Trimethylaluminium vapour, a trace in nitrogen at 450 K, diffuses along a 20 µm wide cylindrical pore. In this kinetic model, the wall re-emits molecules diffusely, and each gas collision gives a molecule a fresh thermal velocity.

Panel (a) counts molecules by transverse speed $v_\perp$ and distance $s$ straight back to the wall, both measured in the pore's cross-section. Its lines mark equal flight times $s/v_\perp$ from the wall. Panel (b) weights the molecules at each speed by their mean time since the last velocity reset, by wall or gas. The area under a curve is the diffusion coefficient $D$.

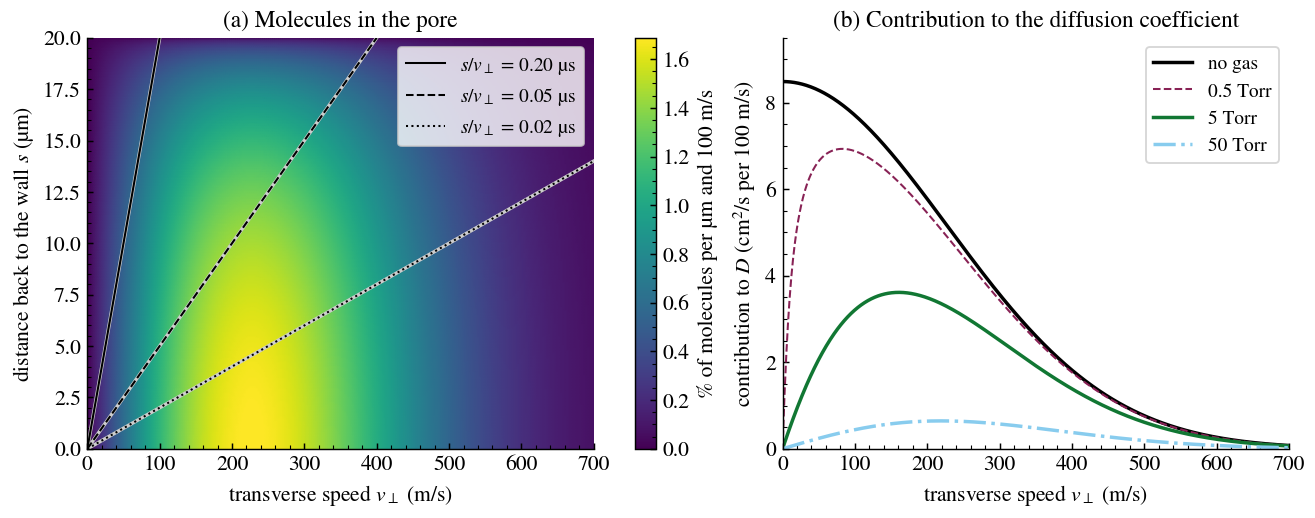

At 5 Torr the mean time between gas collisions is 0.05 µs, the dashed line in (a); it varies as 1/pressure. Follow the maximum in (b) from no gas to 50 Torr. Where will it lie at 500 Torr?

**A.** About as far right of the 50 Torr maximum as that lies from the 5 Torr one.

**B.** Close to the speed at which (a) is brightest.

**C.** Back near zero, since the wall no longer matters.

**D.** Far beyond 700 m/s, where flight times again match the collision time.

**Answer: B.** Without gas, the weight grows as $1/v_\perp$ and offsets the scarcity of slow molecules. Gas caps it at about the collision time. For 500 Torr, that time is 0.0005 µs; its line in (a) would rise to only about 0.1 µm at 200 m/s. Almost every molecule lies above it and has the same weight, so the curve in (b) takes the shape of a plain head count over speed.

- **A** fails because once the weights are equal, more pressure lowers the curve without moving its peak.
- **C** fails because a maximum at zero needs the long, uninterrupted flights of slow molecules, which gas cuts short.
- **D** fails because matching times cannot supply molecules: (a) is already dark at its right edge.